# Which error curve belongs to which junction?

A normal conductor of length $L$ joins two superconductors with gap $\Delta = 1$ meV. Its bound (Andreev) levels are calculated for one mode in an ideal junction without scattering. With velocity $v$ and a fixed phase $\theta$ for each level, the energy $E$, measured from the Fermi level, obeys

$$\frac{EL}{\hbar v}+\arcsin\frac{E}{\Delta}=\theta .$$

Replacing the arcsine by $E/\Delta$ gives the linear law $E=\theta\hbar v/(L+\xi)$, with $\xi=\hbar v/\Delta=450$ nm.

**Task.** Cover the legend in (d) and ignore the dots and shades of grey. Assign the three curves to the junctions in (a), (b) and (c), using only the shapes in those panels.

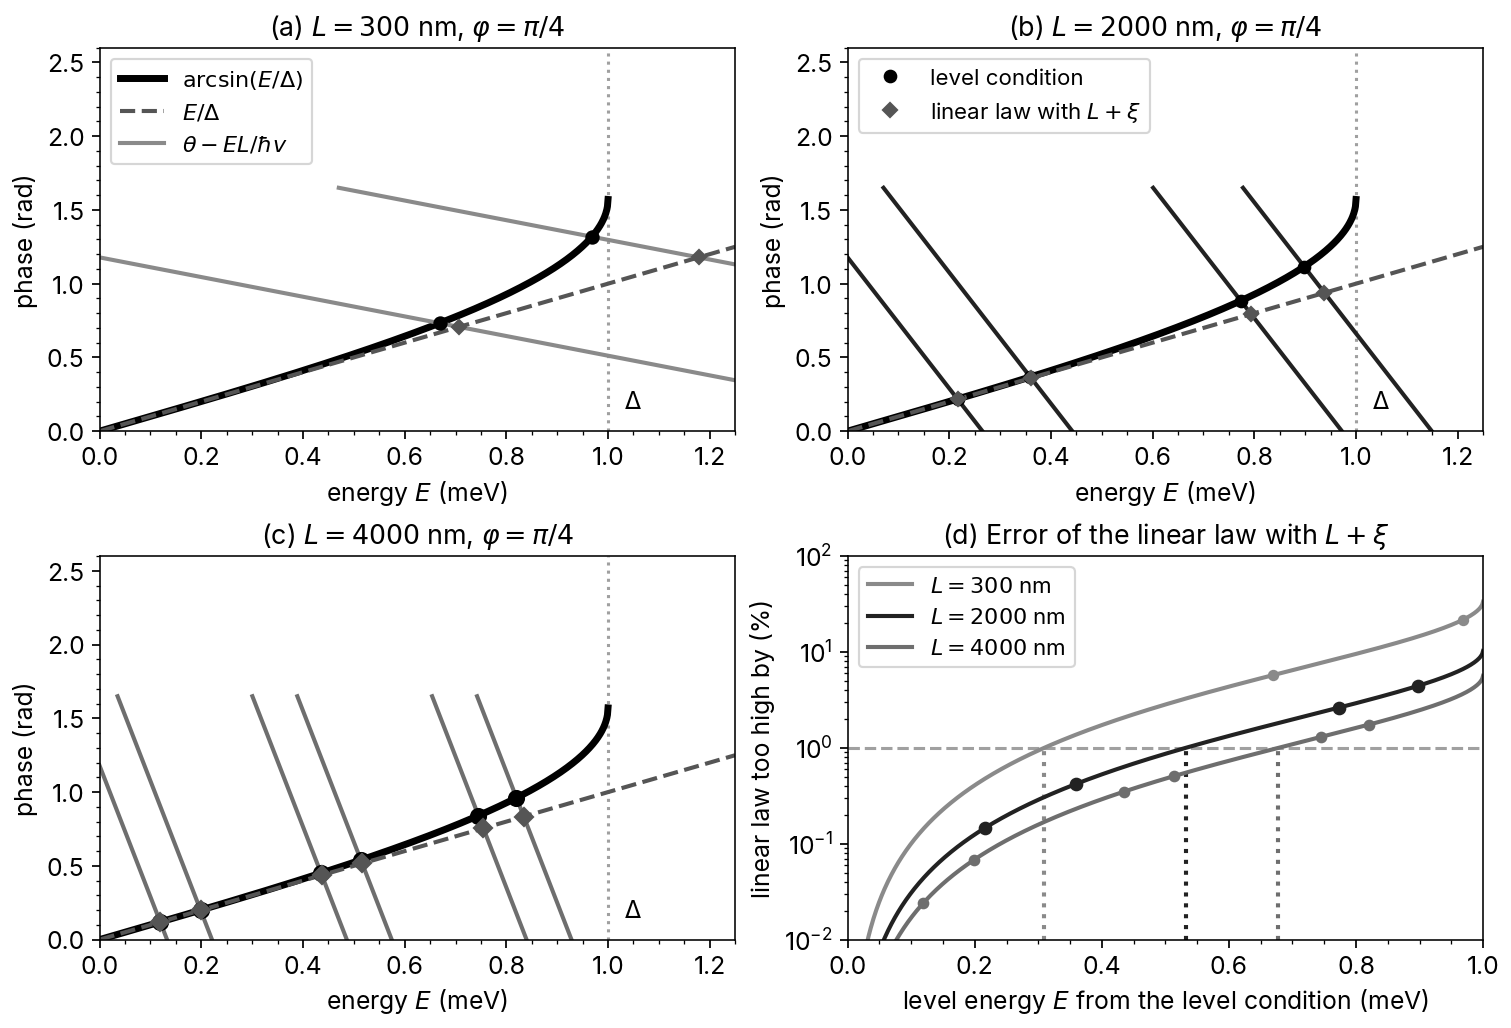

**Reasoning.** In (a) to (c), follow a falling line from its black dot to its diamond. The sideways step is the linear law's error. The solid and dashed curves are the same in all three panels, so at a given energy only the steepness of the falling line matters: the steeper it is, the shorter the step. The top curve in (d) therefore belongs to (a), the middle one to (b) and the bottom one to (c). Now uncover the dots: their number on each curve must match the number of black dots in its panel.

The spacing of the curves confirms the order. The error scales as $1/(L+\xi)$, so top and bottom should differ by a factor $4450/750\approx5.9$ at every energy. At 0.8 meV they read about 9.5% and 1.6%, a ratio of 5.9.

**Where the linear law is good enough.** For 1% accuracy, it serves up to about 0.3 meV at 300 nm and almost 0.7 meV at 4000 nm. The black dotted line gives the limit for 2000 nm.

Extra length does not help if you compare the error with the level spacing of one branch, $\pi\hbar v/(L+\xi)$. That shrinks by the same factor, leaving

$$\frac{\text{error}}{\text{spacing}}=\frac{\arcsin(E/\Delta)-E/\Delta}{\pi},$$

about 4% at 0.8 meV for every length.